# A double focus counted once: a wrong Maslov phase for a Fréedericksz cell

The attempt worked below is **wrong**. It counts each focus once, whatever its multiplicity, and so finds half of the unstable modes of a liquid-crystal cell.

## Conventions

For a functional $\int_a^b F(z,y,y')\,dz$ with smooth $F$ and fixed ends, the second variation about an extremal is

$$\int_a^b\left(P\eta'^2+Q\eta^2\right)dz,\qquad P=F_{y'y'},\qquad Q=F_{yy}-\frac{d}{dz}F_{yy'},$$

with $\eta(a)=\eta(b)=0$. Assume $P>0$, and let $u$ solve the Jacobi equation $-(Pu')'+Qu=0$ with $u(a)=0$, $u'(a)=1$. By Jacobi's theorem the second variation is positive definite if and only if $u$ has no zero in $(a,b]$. The zeros beyond $a$ are the *conjugate points*, or *foci*.

The *index* $m$ is the number of negative eigenvalues of the Jacobi operator with fixed ends. Equivalently, it is the largest dimension of a space of variations on which the second variation is negative definite.

When $\eta$ has several components, the Jacobi solutions form the columns of a matrix $U(z)$ with $U(a)=0$ and $U'(a)=\mathbb{1}$. A focus is then a point beyond $a$ where $\det U=0$.

## The model cell

A nematic fills $0\le z\le d$ between two electrodes held at a voltage $V>0$. Its director depends on $z$ alone and is anchored along $z$ at both plates. There is no free charge and no flexoelectric polarisation. Write the director as

$$\mathbf n=\left(\eta_1,\ \eta_2,\ \sqrt{1-|\boldsymbol\eta|^2}\right).$$

Take $\varepsilon_a=\varepsilon_\perp-\varepsilon_\parallel>0$, so that the field favours tilt away from $z$.

In the Frank elastic energy, splay and twist enter at fourth order in the tilt, and bend contributes the density $\tfrac12K|\boldsymbol\eta'|^2$ at second order. The layers act as capacitors in series, so the electrical free energy per area at fixed voltage is

$$-\frac{\varepsilon_0V^2}{2\int_0^d dz/\varepsilon_{zz}},\qquad \varepsilon_{zz}=\varepsilon_\parallel+\varepsilon_a|\boldsymbol\eta|^2 .$$

To second order, the total free energy per area exceeds that of the untilted state by $\tfrac12\delta^2G$, where

$$\delta^2G=K\int_0^d\left(|\boldsymbol\eta'|^2-q^2|\boldsymbol\eta|^2\right)dz,\qquad q^2=\frac{\varepsilon_0\varepsilon_aV^2}{Kd^2}. \tag{1}$$

Each component thus has $P=K$ and $Q=-Kq^2$. Define

$$V_c=\pi\sqrt{\frac{K}{\varepsilon_0\varepsilon_a}},\qquad x=qd=\frac{\pi V}{V_c}.$$

Unless stated otherwise, $V/V_c$ is not an integer.

The assumed model parameters are $K$ = 1.5 × 10⁻¹¹ N, $\varepsilon_a$ = 4 and $d$ = 5 µm. They give $V_c$ = 2.04 V. The working voltage is 3 V, for which $x$ = 4.61.

## The Maslov phase

To keep track of the signs of the eigenvalues $\lambda_j$, assign each mode a Fresnel integral, with its amplitude $c$ scaled to make the exponent dimensionless:

$$\int_{-\infty}^{\infty}e^{i\lambda c^2/2}\,dc=\sqrt{\frac{2\pi}{|\lambda|}}\;e^{i(\pi/4)\operatorname{sgn}\lambda}.$$

Divide each integral by its value at zero voltage, where the eigenvalue $\lambda_j^0$ is positive, and call the product of these ratios $Z$. Each negative eigenvalue supplies a factor $e^{-i\pi/2}$, so

$$Z=|D|^{-1/2}e^{-i\pi m/2},\qquad D=\prod_j\frac{\lambda_j}{\lambda_j^0}. \tag{2}$$

The lag $\pi m/2$ is the *Maslov phase*. By the Gelfand–Yaglom theorem, which applies here because the ends are fixed and $P$ is the same at both voltages, $D$ equals $\det U(d)$ divided by its zero-voltage value.

## The wrong attempt

**Line 1.** The Jacobi equation is $\boldsymbol\eta''+q^2\boldsymbol\eta=0$, so

$$U(z)=\frac{\sin qz}{q}\,\mathbb{1},\qquad \det U=\frac{\sin^2qz}{q^2}.$$

**Line 2.** At zero voltage $\det U(d)=d^2$, hence $D=(\sin x/x)^2$.

**Line 3.** The foci lie at $z_k=k\pi/q$ with $k=1,2,\dots$ The number inside the cell is $N=\lfloor V/V_c\rfloor$.

**Line 4 (faulty).** Each focus adds one to the index, so $m=N$.

**Line 5 (wrong result).** Equation (2) gives

$$Z_{\rm wrong}=\frac{x}{|\sin x|}\,e^{-i\pi N/2}.$$

At 3 V there is one focus, at $z_1$ = 3.41 µm. The attempt reports one unstable mode and a purely imaginary $Z_{\rm wrong}=-i|Z|$, with $|Z|$ = 4.63.

## The symptom

Each Fresnel ratio squares to $\lambda_j^0/\lambda_j$, whatever the sign of $\lambda_j$. A correct result must therefore satisfy $Z^2D=1$. The attempt gives

$$Z_{\rm wrong}^2D=(-1)^N,$$

which is $-1$ at the working voltage. One negative eigenvalue would make $D$ negative, yet Line 2 shows that $D$ is a square.

A trial function confirms the contradiction. Inserting $\boldsymbol\eta=(a_1,a_2)\sin(\pi z/d)$ in (1) gives

$$\delta^2G=\frac{K}{2d}\left(\pi^2-x^2\right)\left(a_1^2+a_2^2\right). \tag{3}$$

For $V>V_c$ this is negative definite on the whole $(a_1,a_2)$ plane, so the index is at least 2.

## The faulty line

Line 4 carries a one-component rule over to a two-component problem. For one component, the Jacobi solutions that vanish at the first plate are multiples of a single function, so each focus is simple. For several components, a focus has the *multiplicity*

$$\mu_k=\dim\ker U(z_k),$$

the number of independent Jacobi solutions that vanish both at the first plate and at $z_k$. For positive definite $P$ and fixed ends, the Morse index theorem states

$$m=\sum_{0<z_k<d}\mu_k. \tag{4}$$

In Line 1 the entire matrix $U$ vanishes at each focus, so $\mu_k=2$.

The two hidden foci can be pulled apart. Add a restoring term $sKq^2\eta_2^2$ to the integrand of $\delta^2G$, with $0<s<1$. The second component then has the wavenumber $q\sqrt{1-s}$. For an assumed $s$ = 0.1, the cell contains two simple foci, at 3.41 µm and 3.59 µm. As $s\to0$ they merge inside the cell while both lowest eigenvalues stay negative. The index remains 2, although the number of distinct foci drops to 1.

## The mended derivation

Expand both components, $\alpha=1,2$, in functions that vanish at the plates:

$$\eta_\alpha=\sqrt{\frac2d}\sum_{n\ge1}c_{\alpha n}\sin\frac{n\pi z}{d}.$$

Orthogonality turns (1) into

$$\delta^2G=\sum_{\alpha,n}\lambda_nc_{\alpha n}^2,\qquad \lambda_n=\frac{K}{d^2}\left(n^2\pi^2-x^2\right).$$

The eigenvalue $\lambda_n$ is negative when $n<x/\pi$, which is also the condition for the focus $z_n$ to lie inside the cell.

One component therefore has the index $\lfloor x/\pi\rfloor$. Replacing $z$ by time, $K$ by a mass, $q$ by $\omega$ and $d$ by a duration $T$ gives the index $\lfloor\omega T/\pi\rfloor$ for the action of a one-dimensional oscillator. If $x=k\pi$ with $k$ a positive integer, the last focus lies on the end point, and each component has $k-1$ negative modes and one zero mode.

The cell has two components, so for non-integer $V/V_c$

$$\boxed{m=2N=2\left\lfloor V/V_c\right\rfloor}$$

in agreement with (4). Euler's product for the sine gives

$$D=\prod_{n\ge1}\left(1-\frac{x^2}{n^2\pi^2}\right)^2=\left(\frac{\sin x}{x}\right)^2,$$

which confirms Line 2. Since $\sin x$ has the sign $(-1)^N$, equation (2) becomes

$$\boxed{Z=\frac{x}{|\sin x|}\,e^{-i\pi N}=\frac{x}{\sin x}}$$

and $Z^2D=1$ holds. At 3 V the model cell has two unstable modes and the real value $Z$ = −4.63.

## The size of the error

The slip leaves $|Z|$ unchanged. It also leaves the Fréedericksz threshold at $V_c$ = 2.04 V, because the threshold depends on when the first focus reaches the far plate and not on its multiplicity.

Above threshold, the index is too small by a factor of 2 and the Maslov phase by $N\pi/2$:

$$\frac{Z_{\rm wrong}}{Z}=e^{i\pi N/2},\qquad \frac{|Z_{\rm wrong}-Z|}{|Z|}=2\left|\sin\frac{\pi N}{4}\right|.$$

| $V$ (V) | $V/V_c$ | Wrong index | Correct index | Missing phase (degrees) | Relative error of $Z$ |
|---|---|---|---|---|---|
| 1.5 | 0.734 | 0 | 0 | 0 | 0 |
| 3 | 1.47 | 1 | 2 | 90 | 1.41 |
| 5 | 2.45 | 2 | 4 | 180 | 2.00 |
| 7 | 3.42 | 3 | 6 | 270 | 1.41 |
| 9 | 4.40 | 4 | 8 | 360 | 0 |

For $N=2$ the wrong result passes the check $Z^2D=1$ while having the opposite sign to $Z$. For $N=4$ it reproduces $Z$ while missing four unstable modes.

The correct index $2N$ is compared with the wrong count $N$ in the plot against voltage, for the model cell with $K$ = 1.5 × 10⁻¹¹ N and $\varepsilon_a$ = 4. Both staircases leave zero at $V_c$ = 2.04 V and step at every multiple of it, as a new focus enters the cell. Each focus is double, so the correct index rises by 2 where the wrong one rises by 1, and one more unstable mode is missed at every step.

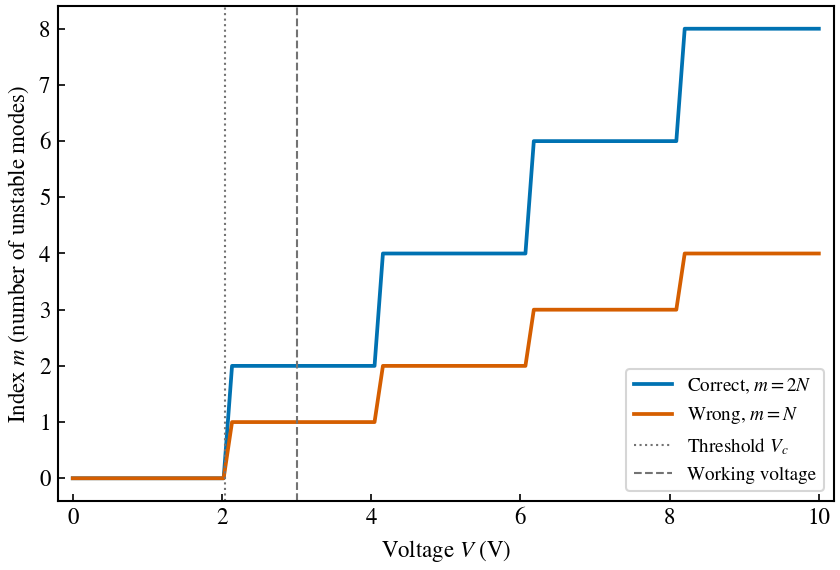

The miscount also changes a stability prediction. If the index were 1 between $V_c$ and $2V_c$, holding the amplitude of that one mode at zero would keep the untilted state stable up to 4.09 V. But any single linear constraint leaves a nonzero pair $(a_1,a_2)$ available in (3). The constrained model cell therefore still becomes unstable at 2.04 V, half the voltage that the wrong count predicts.